\section*{Predicting the response of a polarised pump-probe trace}

A short, linearly polarised pump pulse excites coumarin 153 in acetonitrile, and a linearly polarised probe follows after a delay $t$. The recorded signal $I$ is the pump-induced change of absorbance, counted positive. Two processes change it: the excited population decays, and the excited molecules turn.

\textbf{Question.} One condition is changed at a time: the viscosity, the solute radius, the probed transition, the population lifetime, or the polariser angle. In which direction does the trace respond, and by how much?

\subsection*{Premises and baseline}

The solution is isotropic before the pump arrives. Pump and probe each act by one-photon absorption, the signal is linear in the pump energy, and the pulses are short enough to count as instantaneous. One excited population contributes, with a decay independent of orientation and a constant orientation-averaged probe cross section. The solute is modelled as a rigid sphere with rotational diffusion coefficient $D$.

The model has an assumed radius $a=0.4$ nm, an assumed viscosity $\eta=0.0004$ Pa s and an assumed exponential population lifetime $\tau_p=1000$ ps. The angle $\theta$ between the pumped and the probed transition dipole is assumed to be zero at first. The temperature is $T=298$ K, and readings are compared at $t=20$ ps. The numbers below belong to this model.

\subsection*{The working result}

Let $\alpha$ be the angle between the pump polarisation and a pumped dipole. Absorption selects dipoles in proportion to $\cos^2\alpha$, so their normalised density per solid angle is $3\cos^2\alpha/(4\pi)$. With $P_2(x)=(3x^2-1)/2$, the initial average is
\begin{equation}
\langle P_2(\cos\alpha)\rangle_0=\frac{1}{2}\int_{-1}^{1}3x^2P_2(x)\,dx=\frac{2}{5}.
\end{equation}

The probed dipole lies at the angle $\theta$ from the pumped one, with uniformly distributed azimuth. Averaging over this azimuth multiplies the result by $P_2(\cos\theta)$.

\textbf{Stop and predict.} Which rate governs the loss of this average: $D$, $2D$ or $6D$?

On the unit sphere, the angular Laplacian acting on $P_2$ gives $-6P_2$. The diffusion equation therefore damps the average at the rate $6D$. Call the average for the probed dipole $r$:
\begin{equation}
r(t)=\frac{2}{5}P_2(\cos\theta)\,e^{-6Dt}.
\label{eq:r}
\end{equation}

Now let the probe polarisation make an angle $\beta$ with that of the pump. Absorption of the probe is proportional to the squared projection of the probed dipole on the probe polarisation. The distribution is symmetric about the pump polarisation, which gives
\begin{equation}
I(\beta,t)=A(t)\left[1+2r(t)P_2(\cos\beta)\right],
\label{eq:I}
\end{equation}
where $A(t)$ is proportional to the population. For parallel and perpendicular polarisations,
\begin{equation}
I_\parallel=A(1+2r),\qquad I_\perp=A(1-r),\qquad
r=\frac{I_\parallel-I_\perp}{I_\parallel+2I_\perp}.
\end{equation}
Thus $r$ is the anisotropy. The orientation term in Eq.~\eqref{eq:I} vanishes when $\cos^2\beta=1/3$, at the magic angle $\beta_m=54.7^\circ$. There $I=A$, whatever the values of $D$, $\theta$ and $t$.

The Stokes--Einstein--Debye relation for a sphere with stick boundary conditions supplies the rotation time:
\begin{equation}
D=\frac{k_BT}{8\pi\eta a^3},\qquad
\tau_r=\frac{1}{6D}=\frac{4\pi\eta a^3}{3k_BT}.
\label{eq:tau}
\end{equation}
The baseline values are $\tau_r=26.1$ ps and $r(t)=0.186$ at the chosen delay.

\subsection*{Change 1: the viscosity is doubled}

Temperature and radius stay fixed. \textbf{Stop and predict.} Does $r$ at the chosen delay rise or fall? Does it double?

\textbf{Reasoning.} A more viscous solvent slows rotation, so more of the initial alignment survives and $r$ rises. The rotation time doubles, but it stands inside an exponential, so $r$ need not double. The starting value $2/5$ contains no viscosity and stays put.

\textbf{Calculation.} Replacing $\tau_r$ by $2\tau_r$ gives
\begin{equation}
\frac{r_{\rm new}(t)}{r_{\rm old}(t)}=e^{t/(2\tau_r)}.
\end{equation}
At the chosen delay this ratio is 1.47, and $r$ rises from 0.186 to 0.273. The ratio grows with delay and reaches 2 at $t=2\tau_r\ln 2=36.1$ ps. The magic-angle signal does not respond, because $\tau_p$ has been kept fixed.

\subsection*{Change 2: the sphere is slightly larger}

The viscosity returns to its baseline value, and the assumed radius becomes $a'=0.44$ nm. \textbf{Stop and predict.} By what factor does the rotation time grow?

\textbf{Reasoning.} Equation~\eqref{eq:tau} contains the cube of the radius. A small fractional increase in $a$ therefore produces, to first order, three times that fractional increase in $\tau_r$. The alignment lasts longer, and $r$ rises.

\textbf{Calculation.} The rotation time grows by the factor $(a'/a)^3=1.33$. Hence
\begin{equation}
\frac{r_{\rm new}(t)}{r_{\rm old}(t)}
=\exp\left\{\frac{t}{\tau_r}\left[1-\left(\frac{a}{a'}\right)^3\right]\right\}.
\end{equation}
The ratio is 1.21, which takes $r$ to 0.225. The response is smaller than in Change 1 because the rotation time has grown by a smaller factor.

\subsection*{Change 3: the probe addresses a perpendicular dipole}

The radius returns to baseline. The probe is tuned to a model transition whose dipole is perpendicular to the pumped one, so $\theta=\pi/2$. The isotropic signal $A(t)$ is assumed equal to that of the first transition.

\textbf{Stop and predict.} Which is now larger, $I_\parallel$ or $I_\perp$?

\textbf{Reasoning.} The pump favours molecules whose pumped dipole lies along its polarisation. Their probed dipoles point across it, so the perpendicular probe is absorbed more strongly. The anisotropy changes sign, while the rotation rate remains the same.

\textbf{Calculation.} Since $P_2(0)=-1/2$, Eq.~\eqref{eq:r} gives
\begin{equation}
r_{\rm new}(t)=-\frac{1}{2}r_{\rm old}(t).
\end{equation}
At the chosen delay $r=-0.0928$. The parallel signal falls from 1.37 to 0.814 in units of $A$, and the perpendicular signal rises from 0.814 to 1.09. The new parallel trace coincides with the old perpendicular trace, because $1+2(-r_{\rm old}/2)=1-r_{\rm old}$. At the magic angle, both transitions give $A(t)$.

\subsection*{Change 4: a quencher shortens the population lifetime}

The probe returns to $\theta=0$. A model quencher reduces the lifetime to an assumed $\tau_p'=100$ ps, equally for all orientations and without changing $D$. \textbf{Stop and predict.} Does the anisotropy decay faster?

\textbf{Reasoning.} The loss of population multiplies $I_\parallel$ and $I_\perp$ by the same factor. That factor cancels in $r$, so the anisotropy does not respond. The signal at the magic angle falls with the population.

\textbf{Calculation.} At a fixed delay every polarised signal is multiplied by
\begin{equation}
\frac{A_{\rm new}(t)}{A_{\rm old}(t)}
=\exp\left[-t\left(\frac{1}{\tau_p'}-\frac{1}{\tau_p}\right)\right],
\end{equation}
which is 0.835 at the chosen delay.

\textbf{Stop and predict.} Suppose the lifetime is read from the initial slope of the parallel trace instead. Is the reading too long or too short?

Both the population and the excess $2r$ decrease, so the parallel trace falls faster than the population. The reading is too short. In the perpendicular trace the term $-r$ shrinks in magnitude and opposes the loss of population. Differentiation at $t=0$ gives
\begin{equation}
-\frac{d\ln I_\parallel}{dt}=\frac{1}{\tau_p'}+\frac{4}{9}\,6D,
\qquad
-\frac{d\ln I_\perp}{dt}=\frac{1}{\tau_p'}-\frac{2}{3}\,6D.
\end{equation}
The parallel slope would suggest a lifetime of 37.0 ps instead of 100 ps. The perpendicular expression is negative for these parameters: that trace initially rises while the population falls.

How do the polarised traces depart from the population decay, and does the difference last? The plot shows the parallel, magic-angle and perpendicular signals in units of $A(0)$, with the quencher present, for $\theta=0$, $\tau_p'=100$ ps and $\tau_r=26.1$ ps. The parallel trace starts high and falls fastest, the perpendicular trace starts low and rises first, and both approach the magic-angle trace as the alignment is lost.

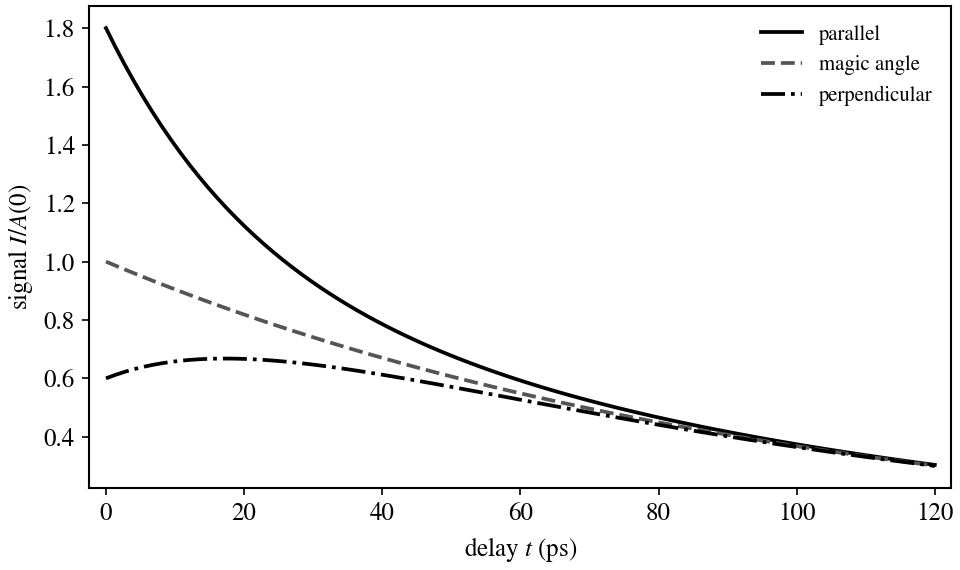

\subsection*{Change 5: the polariser misses the magic angle}

The quencher is removed. The probe polariser is set 2$^\circ$ beyond $\beta_m$, farther from the pump polarisation. \textbf{Stop and predict.} Is the early signal too high or too low, and does the error last?

\textbf{Reasoning.} With $r>0$, the signal decreases as the probe turns from parallel to perpendicular. Going past the magic angle makes it too low. The error is proportional to $r$, so it fades with the rotation time.

\textbf{Calculation.} Let $\Delta$ be the angular error in radians. The relative signal error is
\begin{equation}
\varepsilon(t)=2r(t)P_2\!\left[\cos(\beta_m+\Delta)\right]
\simeq-2\sqrt{2}\,r(t)\Delta,
\end{equation}
where the last form is first order in $\Delta$ and follows from the slope $-\sqrt{2}$ of $P_2(\cos\beta)$ at $\beta_m$. At zero delay the full expression gives $-3.90\%$, and the first-order form gives $-3.95\%$. At the chosen delay the full expression gives $-1.81\%$.

\textbf{Stop and predict.} Can such an error reverse the initial slope of the trace?

The population falls at the rate $1/\tau_p$, while the negative error fades at the faster rate $6D$. The slope reverses if the second effect wins. With $\varepsilon_0=\varepsilon(0)$,
\begin{equation}
-\left.\frac{d\ln I}{dt}\right|_{0}
=\frac{1}{\tau_p}+\frac{6D\,\varepsilon_0}{1+\varepsilon_0}.
\end{equation}
This is negative for the baseline parameters, so the trace rises first. Setting the derivative of $I$ to zero places its maximum at
\begin{equation}
t_{\max}=\tau_r\ln\left[|\varepsilon_0|\left(1+\frac{\tau_p}{\tau_r}\right)\right]
=11.2\ \mathrm{ps}.
\end{equation}
A rise of this kind comes from rotation seen through a misaligned polariser. The population itself falls from the start.

\subsection*{Check your predictions}

The table compares the responses at $t=20$ ps. The last column is the reading at the nominal magic-angle setting, divided by its baseline value.

\begin{center}
\begin{tabular}{lcc}
\hline
Single change & $r(t)$ & Relative reading \\
\hline
None & 0.186 & 1 \\
Viscosity doubled & 0.273 & 1 \\
Larger radius & 0.225 & 1 \\
Perpendicular probed dipole & $-0.0928$ & 1 \\
Shorter population lifetime & 0.186 & 0.835 \\
Polariser beyond $\beta_m$ & 0.186 & 0.982 \\
\hline
\end{tabular}
\end{center}

In the last row, $r$ is obtained from correctly set parallel and perpendicular probes. The first three changes act on orientation and leave the magic-angle reading alone. The quencher acts on population and leaves $r$ alone. The polariser error changes neither property of the molecules, but it lets orientation enter the population reading.